SLOT WIDTH FOR THE FASTEST CAPILLARY PRIMING OF A RIBBON DIE

1. The question and the model

A die for growing a silicon ribbon or tube feeds the crystal with melt through a narrow vertical slot. Priming is the first filling of that slot, in which capillarity lifts the melt from a pool to the top of the die. We seek the slot width for which the front moves fastest as it reaches the top, first from forces and then from energy. At each line marked "Predict", stop and work out the step before reading on.

The slot lies between parallel walls at x = −w/2 and x = +w/2. Its breadth L along the walls is much larger than its width w, and its side edges are left out. The height z is measured upward from the free surface of a pool so wide that its level stays fixed. The lower mouth of the slot is at z = 0 and the top is at z = H. The front stands at height h and moves at speed v = dh/dt, so h is both the height of the lift and the length of the moving column. The acceleration of gravity has magnitude g, and the gas has the same pressure p₀ over the pool and in the slot.

The melt is an incompressible Newtonian liquid at uniform temperature, with density ρ, dynamic viscosity μ and surface tension γ. It does not slip at the walls. The contact angle θ is measured through the melt, is constant, and lies in the range 0 ≤ θ < π/2. We take w ≪ h and treat the whole column as a laminar flow parallel to the walls, leaving out the end regions at the mouth and at the meniscus. The rise is slow, which means that the inertia of the melt is dropped. Section 4 turns this last premise into an inequality.

2. First route: pressure and viscous stress

Step 1. The pressure under the meniscus

Predict: is the pressure just under the meniscus above or below p₀, and how does the difference depend on w?

We take the pressure to be uniform along the meniscus. Its curvature is then uniform, and its cross-section is a circular arc of some radius a, hollow toward the gas. At a wall the tangent to the arc makes the angle θ with the vertical, so the radius drawn to that point makes the angle θ with the horizontal. The horizontal projection of this radius is half the slot width: a cos θ = w/2.

The meniscus is straight along the breadth of the slot, so the Young–Laplace law gives a pressure jump γ/a, with the lower pressure in the melt:

p(h) = p₀ − 2γ cos θ/w.   (1)

A narrower slot pulls with a stronger suction.

Step 2. The flow between the walls

Let u be the upward velocity of the melt. Incompressibility makes u independent of z, so the convective term of the Navier–Stokes equation vanishes. The horizontal components of that equation make p uniform across the slot, and the vertical component reads

ρ ∂u/∂t = −∂p/∂z − ρg + μ ∂²u/∂x².   (2)

For slow rise we drop the left side and obtain

μ d²u/dx² = −G,  where G = −dp/dz − ρg.   (3)

G is the net driving force per unit volume. It is independent of x because p is, and independent of z because u is.

Predict: what is the profile u(x), and which power of w appears in its mean at fixed G?

Two integrations of (3), with u = 0 at both walls, give the parabola

u(x) = G(w²/4 − x²)/(2μ).

The meniscus keeps its shape, so conservation of volume makes the front advance at the mean of u across the slot. The integral of w²/4 − x² from −w/2 to w/2 is w³/4 − w³/12 = w³/6. Dividing by w and multiplying by G/(2μ), we find

v = Gw²/(12μ).   (4)

At a given driving force, a slot twice as wide carries the melt four times as fast.

Step 3. The speed of the front

Predict: with p = p₀ at the mouth and (1) at the front, what is G, and at what height does the rise stop?

Since G is uniform, the pressure is linear in z, and −dp/dz = 2γ cos θ/(wh). Therefore

G = [2γ cos θ/w − ρgh]/h,   (5)

and (4) becomes

v(h) = w²[2γ cos θ/w − ρgh]/(12μh).   (6)

The bracket is the suction less the hydrostatic pressure of the column. It vanishes at the equilibrium height

hₑ = 2γ cos θ/(ρgw).

The front passes the top with a positive speed if hₑ > H, that is, if w is smaller than

w₀ = 2γ cos θ/(ρgH).   (7)

This is the widest slot that can hold a column of height H at rest, and it is the limiting width for reaching H in a slow rise.

Step 4. The best width

Predict: what happens to the speed at the top as w tends to zero, and as w tends to w₀? Where between these limits is it greatest?

Put h = H in (6) and multiply out:

v(H) = (2γw cos θ − ρgHw²)/(12μH).   (8)

The speed vanishes as w tends to zero, because the factor w² in (4) outweighs the suction, which grows as 1/w. It vanishes again at w₀, where the weight takes up all the suction. Its derivative is

dv(H)/dw = (γ cos θ − ρgHw)/(6μH).

The second derivative, −ρg/(6μ), is negative, so the zero of the first derivative is the maximum. Calling that width wₘ and inserting it in (8), we have the result:

wₘ = γ cos θ/(ρgH) = w₀/2,
vₘ = (γ cos θ)²/(12μρgH²) = ρgwₘ²/(12μ).   (9)

The front reaches the top fastest in a slot half as wide as the limiting one. The suction in that slot is 2ρgH, of which one half holds up the column and the other half drives the flow. The viscosity sets the speed vₘ but does not enter wₘ.

Predict: how much speed is lost if the slot is made one third narrower or one third wider than wₘ?

With the reduced width s = w/w₀, equation (8) reads

v(H) = 4s(1 − s)vₘ.   (10)

The two slots have s = 1/3 and s = 2/3. Both give 8/9 of vₘ, so the loss is one ninth in either direction.

3. Second route: energy and least dissipation

This route starts afresh and uses neither a pressure nor an equation of motion. It rests on Rayleigh's principle of least dissipation. For isothermal motion without inertia, with a dissipation rate Φ quadratic in the velocities, the actual velocities are those that minimise

Ψ = dE/dt + Φ/2

among all velocities allowed by the constraints. Here E is the free energy of the system, and the constraints are incompressibility and no slip.

Step 1. The free energy of the column

Predict: which contributions to E change when the front rises, and which of them contains w?

Let γ₁ be the free energy per unit area of dry wall and γ₂ that of wetted wall. Wetting a unit area releases S = γ₁ − γ₂. A column of height h wets the area 2Lh, which contributes −2LSh whatever the width. The meniscus moves without changing its area and contributes a constant.

The column has mass ρLwh. This mass came from the pool surface at z = 0, and its centre now lies at h/2, so its gravitational energy is ρgLwh²/2. The gas does no net work, since its pressure is uniform and the total volume of melt is fixed. Apart from a constant,

E = L(ρgwh²/2 − 2Sh).   (11)

Differentiating with respect to time gives

dE/dt = −LFv,  where F = 2S − ρgwh.   (12)

F is the free energy set free per unit rise and per unit breadth.

Step 2. The least dissipation at a given speed

Allow any smooth profile u(x) that vanishes at both walls and has mean v, and write u′ for du/dx. A Newtonian liquid in this shear flow dissipates μu′² per unit volume, so

Φ = μLh ∫u′² dx.

All integrals in this section run from −w/2 to w/2. By (12), dE/dt is the same for all profiles with the same mean. We may therefore minimise Ψ in two stages: first Φ at fixed v, and then Ψ over v.

Predict: can a profile carry the mean speed v with as little dissipation as we please? Try to express v through u′.

Integrate by parts. The boundary term xu vanishes at the walls, which leaves

wv = ∫u dx = −∫x u′ dx.

The Cauchy–Schwarz inequality, applied to the functions x and u′, gives

(wv)² ≤ (∫x² dx)(∫u′² dx) = (w³/12) ∫u′² dx.

Hence the dissipation has a lower bound:

Φ ≥ 12μLhv²/w.   (13)

Equality holds when u′ is proportional to x. With the wall conditions and the mean v, this selects u = (3v/2)(1 − 4x²/w²), so the bound is attained. On this route the factor 12 comes from the second moment of the gap.

Predict: the profile u = (πv/2) cos(πx/w) also vanishes at the walls and has mean v. On which side of 12 will its coefficient fall?

Its slope has amplitude π²v/(2w), and the mean of a squared sine across the slot is 1/2. Thus ∫u′² dx = π⁴v²/(8w). The coefficient π⁴/8 = 12.18 exceeds 12, as (13) requires.

Step 3. The speed that minimises Ψ

With (12) and the least value in (13),

Ψ = −LFv + 6μLhv²/w.

Predict: which v makes this least? Complete the square.

The completed square is

Ψ = (6μLh/w)[v − wF/(12μh)]² − LwF²/(24μh).

The last term does not contain v, so the minimum lies where the bracket vanishes:

v = wF/(12μh) = w(2S − ρgwh)/(12μh).   (14)

At this speed Φ = 12μLhv²/w = LFv = −dE/dt. The free energy lost by the system is accounted for by viscous dissipation in the column.

Step 4. The best division of the energy

At h = H the walls release 2S per unit rise and per unit breadth. Of this, the part A = ρgwH goes into lifting melt, and the remainder B = 2S − A is dissipated. Choosing the width amounts to choosing how the fixed sum A + B = 2S is divided.

Predict: write the speed in terms of A and B. Which division makes it greatest?

In (14) we have w = A/(ρgH) and F = B. Therefore

v(H) = AB/(12μρgH²),  with AB = S² − (A − S)².   (15)

The product is greatest for equal shares, A = B = S, and it falls to zero when lifting takes everything, A = 2S. These two conditions give

wₘ = S/(ρgH),  w₀ = 2S/(ρgH),  vₘ = S²/(12μρgH²).   (16)

Young's relation for a meniscus at its equilibrium angle on a smooth wall is S = γ cos θ. With it, (14) becomes (6), and (16) becomes (7) and (9). The equal division of energy on this route corresponds to the equal division of suction on the first.

4. What each route assumes

Both routes use the model of section 1: a uniform, incompressible Newtonian melt, no slip, parallel laminar flow in a long narrow slot, a fixed pool level at the mouth, uniform gas pressure and no inertia. Both treat w and the wetting as constants during the rise. The walls are thus taken to be rigid, smooth and impermeable, and neither reaction nor freezing alters them.

Predict: which route needs the shape of the meniscus, and which needs the contact angle to have its equilibrium value?

The first route needs the shape. It assumes a uniformly curved meniscus that obeys the Young–Laplace law while moving, the local force balance (3), and the pressure p₀ at the mouth, with no entrance loss. It makes no use of wall energies. Its θ is the angle at which the moving meniscus meets the wall, and the differentiation in step 4 requires that angle to be independent of speed and width.

The second route needs the equilibrium angle, because it passes from S to γ cos θ through Young's relation. It allows a meniscus of any fixed shape. It assumes Rayleigh's principle, wall energies that are independent of the motion, and no dissipation other than the shear in the column. Losses in the pool, in the gas and at the contact lines are set to zero.

The difference can be put into a formula. Suppose the moving meniscus keeps a fixed angle θ′ larger than the equilibrium angle θ. The first route then holds with θ′ in place of θ. Multiplying (5) by Lwhv and using (4) gives

2Lγv cos θ′ = ρgLwhv + 12μLhv²/w.

The right side is the lifting power plus the dissipation in the column. The walls, however, release 2Lγv cos θ. The remainder, 2Lγv(cos θ − cos θ′), must be dissipated outside the parallel flow, and the second route excludes such a loss. The two routes describe the same rise when θ′ = θ.

Predict: both routes drop inertia. How can the solution itself be used to test that premise?

Compare the dropped term of (2), averaged across the slot, with the viscous term that was kept. The first is ρ dv/dt = ρv dv/dh. The second has magnitude G = 12μv/w². The ratio of their magnitudes is

ε = [ρw²/(12μ)] |dv/dh|.

Write (6) in the form

v = V(hₑ/h − 1),  where V = ρgw²/(12μ).   (17)

Then |dv/dh| = Vhₑ/h², and ε = V²hₑ/(gh²). In terms of the reduced width, V = 4s²vₘ and hₑ = H/s, so that

ε = 8s³εₘ(H/h)²,
εₘ = 2vₘ²/(gH) = (γ cos θ)⁴/(72μ²ρ²g³H⁵).   (18)

Here εₘ is the ratio at the top of the slot of width wₘ. The premise of slow rise behind (9) requires εₘ ≪ 1. In that slot ε equals 1 at the height h₁ = H√εₘ, so the premise restricts (6) to heights well above h₁.

5. Greatest arrival speed and shortest filling time

Equation (9) maximises the speed at one height, the top. The filling time adds up the delays at all heights. We define it as the time that the slow-rise law (17) gives when applied from h = 0 to h = H.

Predict: is the slot with the shortest filling time narrower than wₘ, equal to it, or wider?

By (9), with h in place of H, the best width for passing a height h is γ cos θ/(ρgh). This exceeds wₘ at every height below the top, so at w = wₘ the derivative of the speed with respect to w is positive at each of those heights. The derivative of the filling time with respect to w is therefore negative at wₘ.

To find how far to widen it, separate the variables in (17): dt = h dh/[V(hₑ − h)]. Since h/(hₑ − h) = hₑ/(hₑ − h) − 1, the time to reach h is

t(h) = [−hₑ ln(1 − h/hₑ) − h]/V.   (19)

Setting h = H, hₑ = H/s and V = 4s²vₘ gives the filling time

T = Hf(s)/(4vₘ),  where f(s) = [−ln(1 − s) − s]/s³.   (20)

The function f diverges as s tends to 0 and as s tends to 1, so a slot of the limiting width w₀ takes an infinite time to fill. For 0 < s < 1 the series of the logarithm gives

f(s) = 1/(2s) + 1/3 + s/4 + s²/5 + …

Every term is convex and the first is strictly convex, so f has a single minimum. Its derivative is

df/ds = 1/[s²(1 − s)] − 3[−ln(1 − s) − s]/s⁴.

At s = 1/2 this equals 32 − 48 ln 2, which is negative, so the minimum lies at a greater width, as predicted. The derivative vanishes where

s²/(1 − s) = 3[−ln(1 − s) − s].   (21)

The root is sₜ = 0.645, and the width with the shortest filling time is wₜ = sₜw₀ = 1.29 wₘ. At wₘ, equation (20) gives T = (2 ln 2 − 1)H/vₘ, which is 6.1 percent longer than the shortest time. At wₜ, equation (10) gives an arrival speed of 0.916 vₘ. These ratios are independent of the properties of the melt and of the height of the die.

The plot below shows the arrival speed from (10) and the filling rate 1/T from (20) against the reduced width s, each divided by its greatest value, for a fixed melt, contact angle and die height. The arrival speed is symmetric about its peak at s = 1/2, whereas the filling rate leans toward wider slots and peaks at sₜ = 0.645. Both peaks are broad, so any width between wₘ and wₜ comes close to the best on both counts.

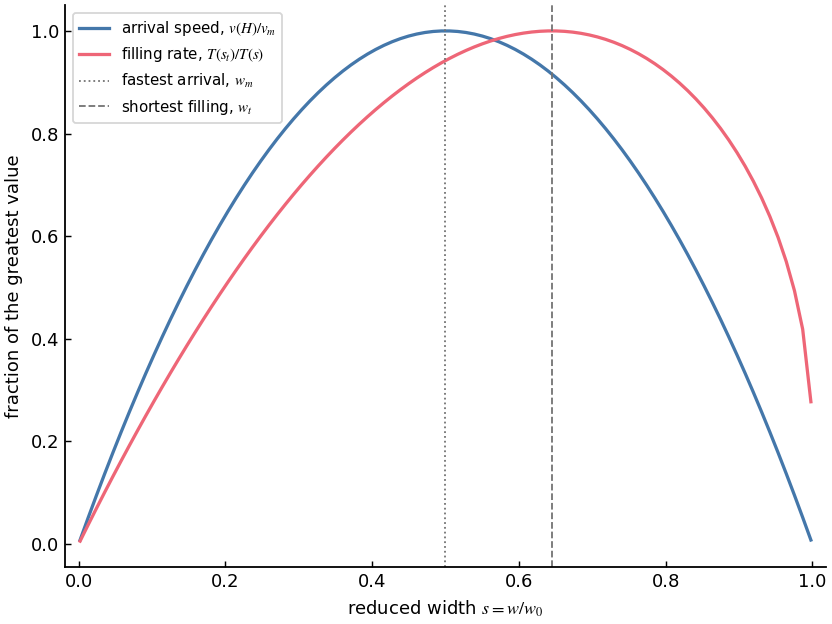

6. A die for a silicon tube

Take a graphite die of height H = 50 mm with an annular slot of mean radius R = 25 mm, and g = 9.81 m/s². The slot has inner radius r₁ = R − w/2 and outer radius r₂ = R + w/2.

Predict: does bending the slot into a ring change the energy (11), the viscous law (4), or both?

The two walls have a total perimeter of 4πR, and the slot has a cross-section of 2πRw. These equal 2L and Lw with L = 2πR, so (11) and the limiting width w₀ are unchanged.

For the flow, (3) is replaced by (μ/r) d/dr(r du/dr) = −G, where r is the distance from the axis. The solution that vanishes on both walls is

u = [G/(4μ)] [r₂² − r² + (r₂² − r₁²) ln(r/r₂)/ln(r₂/r₁)].

Its mean over the annulus is [G/(8μ)] [r₂² + r₁² − (r₂² − r₁²)/ln(r₂/r₁)]. With δ = w/(2R), this is (4) multiplied by

K = [3/(4δ²)] (1 + δ² − δ/artanh δ) = 1 + δ²/15 + …   (22)

The plane formulas therefore apply to the tube when δ ≪ 1.

For the melt we use a model with the assumed values ρ = 2500 kg/m³, γ = 0.7 N/m and μ = 0.001 Pa s. We consider two assumed contact angles, 70° for weak wetting and 30° for strong wetting. The results below belong to this model and are not measured properties of silicon on graphite.

With θ = 70° we have γ cos θ = 0.239 N/m and ρgH = 1.23 kPa. Equations (7) and (9) give

w₀ = 0.390 mm,  wₘ = 0.195 mm,  vₘ = 77.9 mm/s.

At wₘ the ratio w/H is 0.0039, and the curvature correction K − 1 is 1.0 × 10⁻⁶. The inertia ratio is εₘ = 0.025. It would reach 1 at h₁ = 7.9 mm, and by (19) the stretch below h₁ accounts for 1.7 percent of the calculated filling time.

Predict: slots with s = 1/4 and s = 3/4 have the same arrival speed by (10). Which of them fills sooner?

Equations (10), (18) and (20) give the following values, with ε taken at the top.

s = 1/4: w = 0.0976 mm, v(H) = 58.4 mm/s, T = 0.387 s, ε = 0.0031
s = 1/2: w = 0.195 mm, v(H) = 77.9 mm/s, T = 0.248 s, ε = 0.025
s = sₜ: w = 0.252 mm, v(H) = 71.4 mm/s, T = 0.234 s, ε = 0.053
s = 3/4: w = 0.293 mm, v(H) = 58.4 mm/s, T = 0.242 s, ε = 0.084

The wider of the two fills sooner, because its front is faster at every height below the top. The second row has the greatest arrival speed and the third has the shortest time. In all four rows ε at the top is below one tenth.

Predict: now take θ = 30°. How do wₘ, vₘ and εₘ scale with cos θ, and is the rise still slow?

They scale as the first, second and fourth powers of cos θ. The formulas return wₘ = 0.494 mm and vₘ = 499 mm/s, but also εₘ = 1.02. The dropped inertial term is now about as large as the viscous term. The premise of slow rise is not met, so (9) does not establish the best width or the speed for this case. The width w₀ = 0.989 mm still holds as the widest slot that supports a column of height H at rest, since that is a static balance.

Predict: by (18), what change of viscosity or of die height would bring εₘ down to one tenth at this contact angle?

Since εₘ varies as 1/μ², the viscosity would have to rise to 0.0032 Pa s, which leaves wₘ at 0.494 mm. Since εₘ also varies as 1/H⁵, the same value is reached at the original viscosity with a die 79.5 mm high. For that taller die, (9) gives wₘ = 0.311 mm, again half the widest slot that can hold the melt at the top.